# The rigid background and the Berry-curvature form of response functions

The antisymmetric part of the density response is, up to a sign, a Berry curvature of the final state, provided that the potential acting on the electrons does not react to them. In the uniform gas this is the assumption of a rigid positive background. When the background can move, the identity gains a term of first order in the electron-to-ion mass ratio, and this term depends on the final time.

## Conventions and the identity

We use Hartree atomic units. The electrons start at $t=0$ in a fixed pure state $\Psi_0$ and evolve under $\hat H_0+\int v(\mathbf r,t)\,\hat n(\mathbf r)\,d^3r$ into $\Psi_T$ at time $T$. We write $1=(\mathbf r_1,t_1)$ and take $0<t_1,t_2<T$. Products of kernels are integrals over space and over times from $0$ to $T$, and $X^\top(1,2)=X(2,1)$.

The retarded response $\chi(1,2)=\delta n(1)/\delta v(2)$ is taken to be invertible on potentials with no spatially uniform part, with $K=\chi^{-1}$. For $a=v$ or $a=n$, the Berry curvature is

$$F^a(1,2)=-2\,\mathrm{Im}\left\langle\frac{\delta\Psi_T}{\delta a(1)}\middle|\frac{\delta\Psi_T}{\delta a(2)}\right\rangle .$$

With $U$ the propagator and $\hat n_H$ the Heisenberg density operator, first-order perturbation theory gives

$$\frac{\delta\Psi_T}{\delta v(1)}=-i\,U(T,0)\,\hat n_H(1)\,\Psi_0 . \tag{1}$$

The unitary $U$ cancels in the overlap, so $F^v(1,2)=i\langle[\hat n_H(1),\hat n_H(2)]\rangle$, which does not contain $T$. The Kubo formula $\chi(1,2)=-i\theta(t_1-t_2)\langle[\hat n_H(1),\hat n_H(2)]\rangle$ and the chain rule $F^n=K^\top F^vK$ then give

$$\chi-\chi^\top=-F^v,\qquad K-K^\top=F^n . \tag{2}$$

Let a Kohn–Sham system (subscript $s$) reproduce the density and satisfy the same premises. The exchange-correlation kernel is $f_{xc}=K_s-K-w$, and the instantaneous Coulomb kernel $w$ is symmetric, so

$$f_{xc}-f_{xc}^\top=F_s^n-F^n . \tag{3}$$

## Where the assumption enters

Equation (1) treats $\delta v(1)$ as the whole change of the Hamiltonian: one kick at $t_1$, followed by unperturbed propagation. If the surroundings respond to the density, the kick also changes the potential between $t_1$ and $T$.

We take the surroundings to be classical, so that the electrons remain in a pure state. They add a potential $v_b$ with $\delta v_b=\Lambda\,\delta n$, where $\Lambda$ is a real retarded kernel. Equations (1)–(3) then hold with the total potential $u=v+v_b$ in place of $v$. A tilde marks quantities referred to the applied $v$, with the surroundings free to respond:

$$\tilde\chi=\chi D,\qquad D=\frac{\delta u}{\delta v}=1+\Lambda\tilde\chi . \tag{4}$$

The chain rule and (2) give $\tilde F^v=D^\top F^vD=\tilde\chi^\top D-D^\top\tilde\chi$. Inserting $D$ yields

$$\tilde\chi-\tilde\chi^\top=-\tilde F^v+C,\qquad C=\tilde\chi^\top(\Lambda-\Lambda^\top)\,\tilde\chi . \tag{5}$$

To first order in $\Lambda$, the correction is $C=\chi^\top(\Lambda-\Lambda^\top)\chi$. The left side of the first equation in (5) is independent of $T$ by causality, while the two time integrals in $C$ run from $t_1$ and $t_2$ up to $T$. The curvature $\tilde F^v$ therefore has the same dependence on $T$ as $C$. A symmetric $\Lambda$ gives $C=0$.

The density fixes $u$, and hence $\Psi_T$ up to a phase, so $F^n$ is unchanged. Equation (4) gives $\tilde K=K-\Lambda$. If the exchange-correlation potential is defined as the Kohn–Sham potential minus $v$ and the Hartree potential, it absorbs $v_b$, and $\tilde f_{xc}=f_{xc}+\Lambda$. Thus

$$\begin{aligned}\tilde K-\tilde K^\top&=F^n-(\Lambda-\Lambda^\top),\\ \tilde f_{xc}-\tilde f_{xc}^\top&=F_s^n-F^n+(\Lambda-\Lambda^\top).\end{aligned} \tag{6}$$

These two corrections are linear in $\Lambda$ and independent of $T$.

## The uniform gas with a moving background

The reference state is the ground state at density $\bar n=3/(4\pi r_s^3)$, with plasma frequency $\omega_p=\sqrt{4\pi\bar n}$. We project all fields on one normalised standing wave proportional to $\cos(\mathbf q\cdot\mathbf r)$ and take $q\to0$ at fixed $T$. Our premise in this limit is that the plasmon exhausts the f-sum rule:

$$\chi(t_1,t_2)=-\frac{\bar nq^2}{\omega_p}\,\theta(t_1-t_2)\sin\omega_p(t_1-t_2).$$

The model background is a cold classical fluid, initially at rest, of singly charged ions with an assumed mass $M$ of 20 amu. The mass ratio $\mu=m_e/M$ is then 2.74 × 10⁻⁵, and the ion plasma frequency is $\Omega=\sqrt\mu\,\omega_p$. The probe $v$ couples to the electrons and not to the ions.

Let $n$ and $\rho$ now denote the amplitudes of the electron and ion density changes, so that $v_b=-4\pi\rho/q^2$. The electron response $\chi$ and the linearised continuity and Newton equations of the ions give

$$\ddot n=-\omega_p^2(n-\rho)-\bar nq^2v,\qquad \ddot\rho=\Omega^2(n-\rho). \tag{7}$$

Solving the second equation for $\rho$ identifies the kernel:

$$\Lambda(t_1,t_2)=-\frac{4\pi\Omega}{q^2}\,\theta(t_1-t_2)\sin\Omega(t_1-t_2). \tag{8}$$

Define $W=\omega_p\sqrt{1+\mu}$ and $x_j=W(t-t_j)$ for $j=1,2$. After a unit kick $v=\delta(t-t_j)$, the solution of (7) is

$$\begin{aligned}n_j&=\tilde\chi(t,t_j)=-\frac{\bar nq^2}{W(1+\mu)}\,(\sin x_j+\mu x_j),\\ \rho_j&=-\frac{\bar nq^2\mu}{W(1+\mu)}\,(x_j-\sin x_j).\end{aligned} \tag{9}$$

The terms linear in $x_j$ are equal in $n_j$ and $\rho_j$, so they describe a neutral drift with no electrostatic restoring force.

In (5) we use $\Lambda n_j=-4\pi\rho_j/q^2$. Substituting $n_j=\rho_j+\ddot\rho_j/\Omega^2$ turns the integrand into a total derivative:

$$C=-\frac{4\pi}{q^2}\int_0^T(n_1\rho_2-\rho_1n_2)\,dt=\frac{4\pi}{q^2\Omega^2}\,\big[\rho_1\dot\rho_2-\dot\rho_1\rho_2\big]_{t=T}.$$

The missing term is thus fixed by the displacement and velocity of the background at the final time. With (9), and with $x_j$ evaluated at $t=T$,

$$\begin{aligned}C&=\frac{\bar nq^2}{W}\,\frac{\mu}{(1+\mu)^2}\,B(x_1,x_2),\\ B&=(x_1-\sin x_1)(1-\cos x_2)-(x_2-\sin x_2)(1-\cos x_1).\end{aligned} \tag{10}$$

The first correction in the mass ratio, at fixed $x_1$ and $x_2$, is $C=\mu\,(\bar nq^2/\omega_p)\,B$. It vanishes as $T$ approaches the later kick. It has the same order $q^2$ as $\chi$, so its relative size stays finite at long wavelength.

## Size for $r_s$ from 2 to 4

Place the kicks a quarter period apart, $t_1-t_2=\pi/(2W)$, where the oscillating term of $\tilde\chi(t_1,t_2)$ has its largest magnitude. With $x=W(T-t_1)$, equations (9) and (10) give the relative correction

$$\varepsilon=\frac{C}{\tilde\chi-\tilde\chi^\top}=-\frac{\mu\,\big[\sqrt2\,x\sin(x+\pi/4)+b(x)\big]}{(1+\mu)(1+\mu\pi/2)}, \tag{11}$$

where $b(x)=(1+\pi/2)(\cos x-1)-\sin x$. Since $|b|\le3+\pi$, this part contributes at most 1.7 × 10⁻⁴ to $|\varepsilon|$. The other part comes from the neutral drift and oscillates with a growing envelope. To leading order in $\mu$ the envelope is

$$E=\sqrt2\,\mu\,\omega_p\,(T-t_1)\;\propto\;\frac{T-t_1}{M\,r_s^{3/2}} .$$

The full correction (11) is compared with the envelope $\pm E$ as a function of the delay $T-t_1$, for $r_s=4$, $M=20$ amu and kicks a quarter period apart. The correction starts from zero and oscillates with a period of 0.70 fs. Its extrema follow the linear growth of the envelope, shifted upward by the bounded term in $b(x)$, which matters less and less beside the drift as the delay grows.

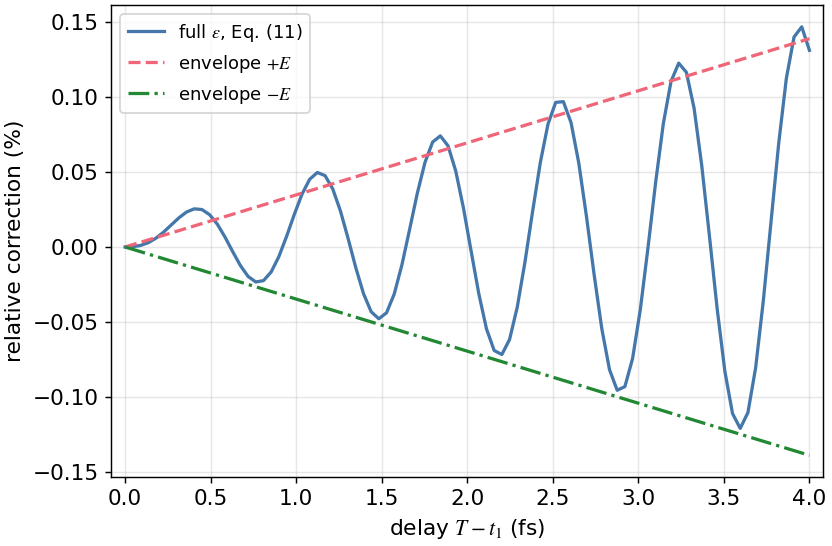

The model gives the following values.

| $r_s$ | $\hbar\omega_p$ (eV) | $\hbar\Omega$ (meV) | $E$ at a delay $T-t_1$ of 100 fs (%) | Delay at which $E$ reaches 1 % (fs) |
|---|---|---|---|---|
| 2 | 16.7 | 87.3 | 9.82 | 10.2 |
| 3 | 9.07 | 47.5 | 5.35 | 18.7 |
| 4 | 5.89 | 30.9 | 3.47 | 28.8 |

For the density forms (6), we compare terms of order $1/q^2$. Inverting $\chi$ gives $K=-(\partial_{t_1}^2+\omega_p^2)\,\delta(t_1-t_2)/(\bar nq^2)$, and $K_s$ is the same expression without $\omega_p^2$. Both are symmetric, so by (2) neither $F^n$ nor $F_s^n$ has a term of this order. Equations (6) and (8) then leave

$$\tilde f_{xc}-\tilde f_{xc}^\top=-(\tilde K-\tilde K^\top)=-\frac{4\pi\Omega}{q^2}\,\sin\Omega(t_1-t_2)$$

at order $1/q^2$. For any $\mu>0$, the background therefore supplies the whole antisymmetric part of these kernels at this order, oscillating at the frequency $\Omega$ of the table. If $v_b$ is instead kept as a separate term beside the Hartree potential, the remaining kernel is $f_{xc}$, and (3) holds unchanged.